Au(110), missing row against unreconstructed: notes on the nearest-neighbour assumption

Premises. I hold all atoms on fcc sites with nearest-neighbour distance d and measure energies per atom from the bulk. The neutral-sphere radius is s₀ + s, where s₀ = d/β and β = (16π/3)^(1/3)/√2 = 1.809. Two neighbour sums enter, each divided by its bulk value:

u = Σ exp[−η₂(r − d)] / (bulk sum)
P = Σ exp[−k(r − d)] / (bulk sum), k = κ/β

The first sum sets s = −ln u/(βη₂). The energy of an atom is, with E₀ < 0,

e = E₀[(1 + λs) exp(−λs) − 1] + 6V₀[exp(−κs) − P].

With q = λ/(βη₂) and p = κ/(βη₂) this becomes

e = E₀[(1 − q ln u) u^q − 1] + 6V₀(u^p − P).

Where the assumption enters. If both sums stop at the first shell, an atom with N neighbours has u = P = N/12, and

E(N) − E(12) = E₀[(1 + λs) exp(−λs) − 1] + 6V₀[(N/12)^(κ/(βη₂)) − N/12], s = −ln(N/12)/(βη₂).

I now ask what the second shell does to the reconstruction energy.

Counting. The missing-row surface lacks every second close-packed top row, and I put the removed atoms on bulk sites. Per (1×2) cell, with M second neighbours, the atoms that differ from bulk (N = 12, M = 6) are:

Unreconstructed
- top layer: two atoms with N = 7, M = 4
- second layer: two atoms with N = 11, M = 4

Missing row
- ridge: one atom with N = 7, M = 2
- second layer: two atoms with N = 9, M = 4
- third layer, under the missing row: one atom with N = 11, M = 4

With the first shell alone, the energy of the missing-row surface minus that of the unreconstructed one is

D₀ = 2E(9) − E(7) − E(11).

Because 2·9 = 7 + 11, any part of E(N) linear in N cancels. D₀ measures the curvature of E(N), so I cannot judge the second shell by its weight alone.

First correction. The second shell lies at √2 d. Relative to a first neighbour, its atoms carry the weights

w = exp[−η₂(√2 − 1)d] in u,
v = exp[−k(√2 − 1)d] in P.

Then u = (N + wM)/(12 + 6w), which to first order is N/12 + w(M − N/2)/12. P follows with v in place of w. With x = N/12, the energy of an atom shifts by

δe = (M − N/2)[w g(N) − V₀v/2],
g(N) = (1/12)[−E₀q² ln x · x^(q−1) + 6V₀p x^(p−1)].

Summing over the atoms listed above, missing row minus unreconstructed, I get

D₁ = V₀v − w[(5/2)g(7) + g(9) − (3/2)g(11)].

The first term is the pair energy of one extra broken second-neighbour bond per cell. The second is the response of the density-dependent terms.

Parameters. I fix λ and V₀ through the elastic constants of the first-shell model. Under uniform strain the V₀ terms cancel, and the E₀ term gives

B = −E₀λ²/(12πs₀).

Under a shear γ on the cube axes, bond lengths change by Δ. The terms linear in Δ cancel in the V₀ part, and s is of order γ², so the E₀ part starts at γ⁴. What remains is V₀k(η₂ − k)ΣΔ²/4 per atom, with ΣΔ² = d²γ² to second order. Dividing by the atomic volume d³/√2 gives

C₄₄ = V₀k(η₂ − k)/(√2 d).

The values compiled by Blaschke for gold at room temperature are C₁₁ = 192.44 GPa, C₁₂ = 162.98 GPa and C₄₄ = 42 GPa, so B = (C₁₁ + 2C₁₂)/3 = 172.8 GPa. I assume d = 2.9 Å, E₀ = −3.8 eV, η₂ = 3.2 Å⁻¹ and κ = 5.5 Å⁻¹. These give λ = 4.14 Å⁻¹ and V₀ = 2.21 eV. I keep the parameters and the sites unchanged when I add the second shell.

Size in this gold-like model, per (1×2) cell:

- first shell alone: D₀ = −62.0 meV
- extra broken bond: V₀v = 57.3 meV
- density response: −40.5 meV
- first correction: D₁ = 16.8 meV
- corrected difference: D₀ + D₁ = −45.3 meV

Evaluating both shells without expanding in w and v gives −45.6 meV.

The missing row stays lower in energy in the model, but the second shell removes 27 percent of its advantage. The weight w is 0.0214, and the relative correction is more than ten times larger: the extra broken bond enters at first order, while the first-shell bond count cancels from D₀.

The energy of the missing-row surface minus that of the unreconstructed one, per (1×2) cell, is plotted against κ for d = 2.9 Å, E₀ = −3.8 eV, η₂ = 3.2 Å⁻¹ and the same elastic constants, so that V₀ changes with κ. The first-shell result hardly depends on κ, whereas both results with the second shell rise as κ falls and change sign at the left of the plot, where the unreconstructed surface becomes lower in energy.

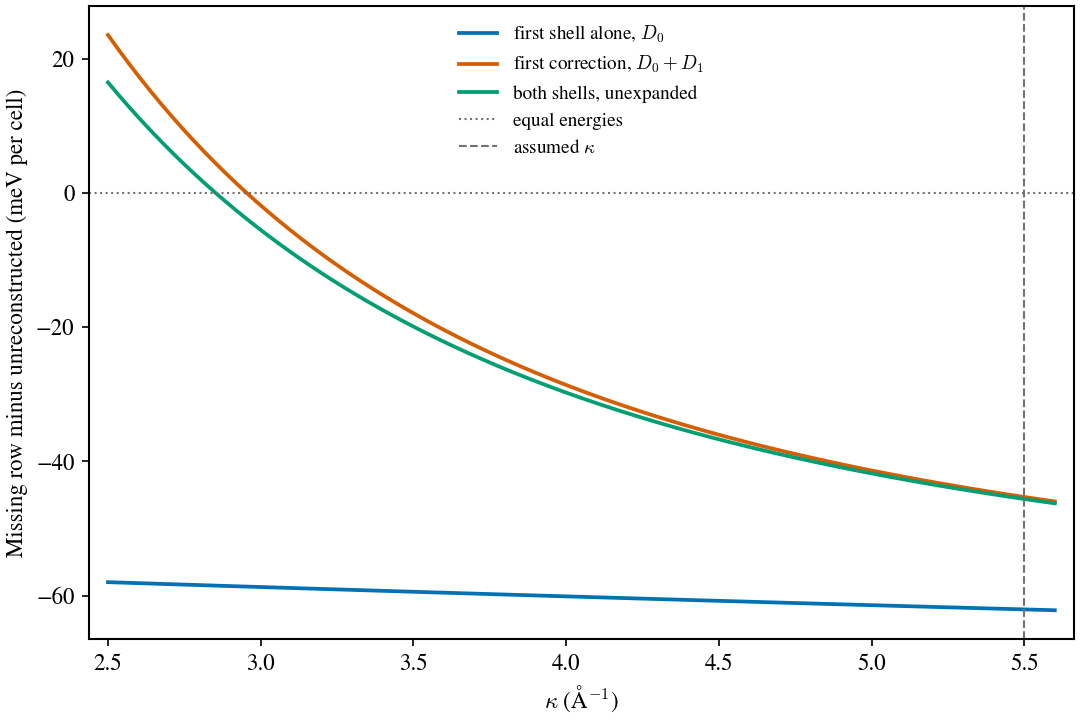

